# Does the density of states of silicon's [001] valleys diverge when shear merges them?

## Question

I pull a silicon membrane along [110] with a stress $\sigma$ = 5.6 GPa, close to an assumed fracture stress of 6 GPa, at $T$ = 300 K. For the two conduction valleys on the [001] axis I use the two-band model at X:

$$H=\left[\frac{\hbar^2k_z^2}{2m_l}+\frac{\hbar^2(k_x^2+k_y^2)}{2m_t}\right]\mathbb 1+\begin{pmatrix}\hbar^2k_0k_z/m_l & D\varepsilon_{xy}\\ D\varepsilon_{xy} & -\hbar^2k_0k_z/m_l\end{pmatrix}.$$

Here $x,y,z$ are the cubic axes, $\mathbf k$ is measured from X, and $\varepsilon_{xy}$ is the tensor shear strain. Any strain shift common to both bands is absorbed into the zero of energy. Without strain the minima lie at $k_z=\pm k_0$, where the bands are separated by $G=2\hbar^2k_0^2/m_l$.

My assumed parameters are $G$ = 0.5 eV, $D$ = 14 eV, $m_l/m_e$ = 0.9 and $m_t/m_e$ = 0.2, which give $k_0$ = 1.72 nm⁻¹.

How do the minima move under load? If this valley pair holds $n$ = 1.0 × 10¹⁷ electrons per cm³, can I find the Fermi level by putting the strained longitudinal mass into the effective density of states?

## Answer

The minima slide towards X and merge there, and at your stress their curvature mass does not give the density of states. I assume linear elasticity, Boltzmann statistics and a membrane thick enough for $k_z$ to be continuous. I use your Hamiltonian for all $\mathbf k$, with constant $m_t$ and no $k_xk_y$ term in the coupling. All numbers below are this model's.

### A wrong attempt

**This attempt is wrong: one line fails, and the density of states and Fermi level that follow from it are false.**

Tension along [110] has $\sigma_{xy}=\sigma/2$, so the strain and the normalised shear $h$ are

$$\varepsilon_{xy}=\frac{\sigma}{4C_{44}},\qquad h=\frac{2D\varepsilon_{xy}}{G}=\frac{D\sigma}{2C_{44}G}.\tag{1}$$

With the compiled value $C_{44}$ = 79.51 GPa (Oses 2018), $\varepsilon_{xy}$ = 1.76 % and $h$ = 0.9860.

Put $u=k_z/k_0$ and $s=\sqrt{u^2+h^2}$. On the axis $k_x=k_y=0$ the eigenvalues are

$$E_\pm=\frac G4\left(u^2\pm2s\right)=\frac G4\left[(s\pm1)^2-1-h^2\right].\tag{2}$$

For $|h|<1$ the lower band is lowest at $s=1$, that is at $u=\pm u_0$ with $u_0=\sqrt{1-h^2}$. There $ds/du=\pm u_0$, so $d^2E_-/du^2=Gu_0^2/2$. The position, energy and longitudinal mass of the minima are therefore

$$k_{\min}=\pm k_0\sqrt{1-h^2},\qquad E_{\min}=-\frac G4-\frac{Gh^2}{4},\qquad m^*=\frac{m_l}{1-h^2}.\tag{3}$$

At your stress $u_0$ = 0.167, the shear has lowered the minima by $Gh^2/4$ = 122 meV, and $m^*/m_l$ = 36.1.

The effective density of states $N$ of the lower band is defined by $n=N\exp[(E_F-E_{\min})/k_BT]$. Spin gives a factor 2, the transverse Gaussian integrals give $m_tk_BT/2\pi\hbar^2$, and the longitudinal measure is $k_0\,du/2\pi$. With $b=G/4k_BT$,

$$N=AI,\qquad A=\frac{m_tk_BTk_0}{2\pi^2\hbar^2},\qquad I=\int_{-\infty}^{\infty}e^{-b(s-1)^2}\,du.\tag{4}$$

The range of $u$ covers both valleys. Here $b$ = 4.84 and $A$ = 5.91 × 10¹⁸ cm⁻³.

Now treat each valley as a separate parabola of mass $m^*$:

$$(s-1)^2\;\to\;(1-h^2)(u\mp u_0)^2.\tag{5}$$

The two Gaussians add up to

$$I_{\rm par}=2\sqrt{\frac{\pi}{b(1-h^2)}}.\tag{6}$$

This gives $I_{\rm par}$ = 9.68 and the **wrong answer** $N$ = 5.72 × 10¹⁹ cm⁻³, with the Fermi level 164 meV below the minima.

### The symptom

Equation (6) diverges as $|h|\to1$. By (1) this happens at $\sigma=2C_{44}G/D$ = 5.68 GPa, below the assumed fracture stress. An intact membrane would then hold infinitely many electrons at any fixed $E_F-E_{\min}$.

The integral (4) forbids this. For $|u|\le1$ its integrand is at most 1. For $|u|>1$ we have $s\ge|u|$, so the integrand is at most $e^{-b(|u|-1)^2}$. Adding the two regions gives, for every $|h|\le1$,

$$I\le2+\sqrt{\pi/b}.$$

The bound is 2.81, and the attempt's 9.68 already violates it.

### The faulty line

Lines (1) to (4) stand, and **line (5) is the fault**. Since $s^2-1=u^2-u_0^2$, the lower band can be written with $\delta=u-u_0$ as

$$E_--E_{\min}=\frac G4\,\frac{(u^2-u_0^2)^2}{(s+1)^2}=\frac G4\,\frac{\delta^2(2u_0+\delta)^2}{(s+1)^2}.\tag{7}$$

The parabola results from replacing $2u_0+\delta$ by $2u_0$ and $s+1$ by 2. Because $|s-1|\le|\delta|$, both replacements hold for $|\delta|\ll u_0$. That window closes as the minima approach X.

The Gaussians of line (5) have the root-mean-square width $w=[2b(1-h^2)]^{-1/2}$. They fit inside the window if $w\ll u_0$, which means

$$\frac{G}{2k_BT}\,(1-h^2)^2\gg1.\tag{8}$$

At your stress the left side is 0.0074: the width is $w$ = 1.93, against $u_0$ = 0.167. Two errors follow.

* **One well is counted twice.** The barrier between the minima, at X, is $G(1-|h|)^2/4$ = 0.024 meV, while $k_BT$ = 25.9 meV. Each Gaussian spreads over both minima.
* **The walls are too soft.** At $\delta=w$ the parabola lies $k_BT/2$ above the minimum, whereas the band (7) lies 8.4 $k_BT$ above it.

### The mended derivation

At $|h|=1$ we have $u_0=0$, so the two minima have merged at X. Equation (7) becomes

$$E_--E_{\min}=\frac G4\left(\sqrt{1+u^2}-1\right)^2=\frac{G}{16}u^4+O(u^6).\tag{9}$$

The infinite $m^*$ thus expresses the vanishing of the quadratic term, and the quartic term confines the thermal distribution. For $|h|>1$ the value $s=1$ is out of reach, and (2) has a single minimum at X with energy $-G|h|/2$ and mass $m_l/(1-1/|h|)$.

The repair is to keep $s$ unexpanded in (4). At merging, the substitution $t=s-1$ gives

$$I=2\int_0^\infty\frac{(1+t)\,e^{-bt^2}}{\sqrt{t(2+t)}}\,dt=\sqrt2\int_0^\infty t^{-1/2}\left(1+\tfrac34t+\dots\right)e^{-bt^2}dt.$$

Integrating term by term yields the expansion for large $b$:

$$I\simeq\frac{\Gamma(1/4)}{\sqrt2\,b^{1/4}}\left[1+\frac{3\,\Gamma(3/4)}{4\,\Gamma(1/4)\sqrt b}+\dots\right].\tag{10}$$

The leading term is the integral over the pure quartic band (9). Since $A\propto T$, it gives a finite $N\propto T^{5/4}$, in place of the $T^{3/2}$ of a parabolic valley. At your temperature the leading term is 1.73, the two terms together give 1.93, and numerical integration of (4) at $|h|=1$ gives 1.92.

At your stress, just short of merging, numerical integration gives $I$ = 1.95. The **correct result** for the model is $N$ = 1.15 × 10¹⁹ cm⁻³, with the Fermi level 123 meV below the minima.

By (2), the upper band has a Boltzmann weight $e^{-4bs}$ relative to the lower band at the same $\mathbf k$. It therefore adds a fraction of at most $e^{-4b|h|}$ = 5.2 × 10⁻⁹ to $N$.

### The size of the error

| $\sigma$ (GPa) | $h$ | $u_0$ | Drop (meV) | $I_{\rm par}$ from (6) | $I$ from (4) | $I_{\rm par}/I$ |
|---|---|---|---|---|---|---|
| 0 | 0 | 1 | 0 | 1.61 | 1.61 | 1.00 |
| 3 | 0.528 | 0.849 | 34.9 | 1.90 | 1.98 | 0.960 |
| 5 | 0.880 | 0.474 | 96.9 | 3.40 | 2.12 | 1.60 |
| 5.6 | 0.986 | 0.167 | 122 | 9.68 | 1.95 | 4.97 |
| 5.68 | 1 | 0 | 125 | ∞ | 1.92 | ∞ |

Between zero load and 5.6 GPa the attempt multiplies $N$ by 6.01, while the full band multiplies it by 1.21. At that stress the parabolic mass **overestimates $N$ by a factor of 4.97**. At fixed $n$ it puts the Fermi level too low by $k_BT\ln(I_{\rm par}/I)$ = **41.4 meV**, which is 34 % of the shear-induced drop of the minima.

At what stress does the parabolic mass begin to fail? The plot follows $I=N/A$ from the full band (4) and from the two parabolas (6), from zero load up to your stress, at $T$ = 300 K, $G$ = 0.5 eV and $D$ = 14 eV. The curves are still close at 3 GPa, but the parabolic one crosses the bound 2.81 at 4.6 GPa and climbs to 9.68, while the full band stays below the bound and ends at 1.95.

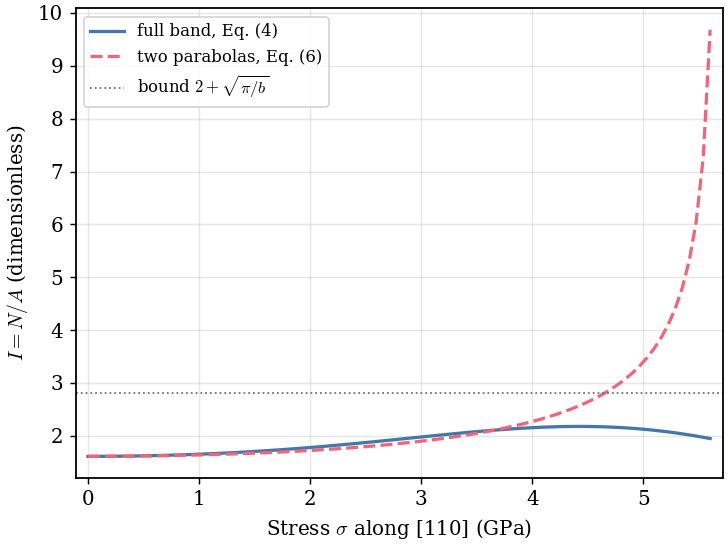

